# Boron front in silicon: surface concentration and diffusivity from depth and dose

Boron diffuses from a surface held at a fixed, unknown concentration $C_s$ into boron-free silicon at 950 °C. The two parameters to infer are $C_s$ and the intrinsic boron diffusivity $D_i$.

## Data

The values below are made for this exercise and rounded as data are. Here $t$ is the annealing time, $Q$ the boron dose per area, and $x_f$ the front depth, extrapolated to zero concentration from the part of the profile well above the intrinsic carrier concentration $n_i$.

| Anneal | $t$ (s) | $x_f$ (nm) | $Q$ (cm⁻²) |
|---|---|---|---|
| A | 900 | 196 | 1.05 × 10¹⁵ |
| B | 1800 | 273 | 1.53 × 10¹⁵ |
| C | 3600 | 390 | 2.12 × 10¹⁵ |

The standard errors are 4 nm in each depth and 3 % in each dose, all independent. Times are taken as exact. The model uses an assumed $n_i$ of 5 × 10¹⁸ cm⁻³.

## Model

**Premises.** Boron is fully ionized as a single acceptor, carriers are non-degenerate, and $C\gg n_i$, so the hole concentration is $p=C$. Boron moves through one singly positive defect species in local equilibrium. Its diffusivity without the field is therefore $D_i\,p/n_i$.

**Field.** Zero hole current gives $E=(k_BT/q)\,\partial_x\ln p$. This field drives the negative acceptors down their own gradient, and the Einstein relation gives

$$J=-D_i\frac{p}{n_i}\left(\frac{\partial C}{\partial x}+\frac{C}{p}\frac{\partial p}{\partial x}\right)=-2D_i\frac{C}{n_i}\frac{\partial C}{\partial x}.$$

The effective diffusivity is thus $D=D_sC/C_s$, with $D_s=2D_iC_s/n_i$.

**Scaling.** Set $x_f=\beta\sqrt{D_st}$, $s=1-x/x_f$ and $C=C_s\beta^2g(s)$. The diffusion equation $\partial_tC=\partial_x(D\,\partial_xC)$ becomes

$$\tfrac12(g^2)''=\tfrac12(1-s)\,g',\qquad g(0)=0,\qquad \beta^2g(1)=1.$$

At $s=0$ the equation reads $g'^2=g'/2$, so a nonzero slope must be $g'(0)=1/2$. Concentration and flux both vanish at $x_f$, so the profile continues as $C=0$ beyond it: the front is sharp.

**Series.** Insert $g=\sum_{n\ge1}a_ns^n$ with $a_1=1/2$ and compare powers of $s$:

$$a_{n+1}=-\frac{n\,a_n+(n+1)(n+2)\sum_{i=2}^{n}a_i\,a_{n+2-i}}{(n+1)^2}.$$

The sum is empty for $n=1$. The first terms are

$$g=\frac s2-\frac{s^2}{8}+\frac{s^3}{144}+\frac{s^4}{1152}+\dots$$

Terms through $s^8$ give $\beta=g(1)^{-1/2}=$ 1.616. Hence

$$x_f=\beta\sqrt{D_st}=\sqrt2\,\beta\sqrt{\frac{D_iC_st}{n_i}},$$

where $\sqrt2\,\beta=$ 2.29.

**Dose.** Integrating the profile gives $Q=\kappa C_sx_f$, with $\kappa=\beta^2\int_0^1g\,ds=$ 0.5492.

## Inversion

The dose relation yields $C_s$. The front relation yields $D_s=x_f^2/(\beta^2t)$, and $D_i=n_iD_s/(2C_s)$ then follows:

$$C_s=\frac{Q}{\kappa x_f},\qquad D_i=\frac{\kappa\,n_i\,x_f^3}{2\beta^2\,t\,Q}.$$

## How data errors carry through

Take logarithms and differentiate at fixed $t$ and $n_i$:

$$\frac{\delta C_s}{C_s}=\frac{\delta Q}{Q}-\frac{\delta x_f}{x_f},\qquad \frac{\delta D_i}{D_i}=3\frac{\delta x_f}{x_f}-\frac{\delta Q}{Q}.$$

With independent relative standard errors $r_x$ and $r_Q$, to first order,

$$r_{C_s}=\sqrt{r_x^2+r_Q^2},\qquad r_{D_i}=\sqrt{9r_x^2+r_Q^2}.$$

The relative covariance of the two results is $-(3r_x^2+r_Q^2)$: an error that raises one lowers the other. In the product $C_sD_i$ the dose cancels, leaving a relative error of $2r_x$.

## Results

| Anneal | $C_s$ (cm⁻³) | error of $C_s$ (cm⁻³) | $D_i$ (cm²/s) | error of $D_i$ (cm²/s) |
|---|---|---|---|---|
| A | 9.76 × 10¹⁹ | 3.5 × 10¹⁸ | 4.19 × 10⁻¹⁵ | 2.9 × 10⁻¹⁶ |
| B | 1.02 × 10²⁰ | 3.4 × 10¹⁸ | 3.88 × 10⁻¹⁵ | 2.1 × 10⁻¹⁶ |
| C | 9.90 × 10¹⁹ | 3.1 × 10¹⁸ | 4.09 × 10⁻¹⁵ | 1.8 × 10⁻¹⁶ |

Each value lies within its own standard error of the column mean, so the three anneals agree with one pair of parameters. For a plain mean of three independent values, the standard error is $\frac13\sqrt{\sigma_A^2+\sigma_B^2+\sigma_C^2}$. The inferred parameters are:

- **Surface concentration:** $C_s$ = 9.95 × 10¹⁹ cm⁻³, with standard error 1.9 × 10¹⁸ cm⁻³.
- **Intrinsic diffusivity:** $D_i$ = 4.05 × 10⁻¹⁵ cm²/s, with standard error 1.3 × 10⁻¹⁶ cm²/s.

Two shared errors do not average out. A dose scale that is too high by a small fraction $\varepsilon$ raises every $C_s$ by $\varepsilon$ and lowers every $D_i$ by $\varepsilon$, to first order. A change in the assumed $n_i$ changes $D_i$ in proportion and leaves $C_s$ alone, so $D_i$ is a result of this model.

## Where the premise ends

The mean $C_s$ is 20 times $n_i$, but $C$ falls to zero at the front. Near it $C\approx C_s\beta^2s/2$, so $C=n_i$ at $s\approx2n_i/(\beta^2C_s)$, which is 3.8 % of $x_f$ before the front. The premise $C\gg n_i$ fails in that edge layer, which is why $x_f$ is defined by extrapolation from higher concentrations.

The plot below shows the model profiles for the three annealing times, all with the mean values $C_s$ = 9.95 × 10¹⁹ cm⁻³ and $D_i$ = 4.05 × 10⁻¹⁵ cm²/s and the assumed $n_i$ = 5 × 10¹⁸ cm⁻³. The front moves deeper with time while the surface concentration stays fixed, and each profile drops below $n_i$ only just before its front.

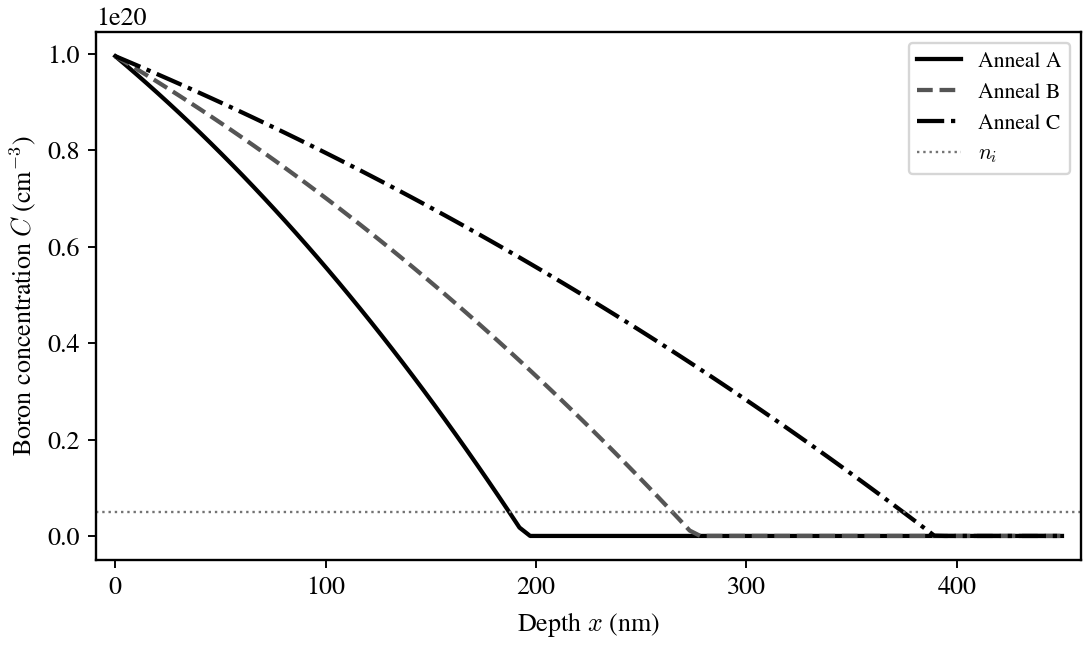

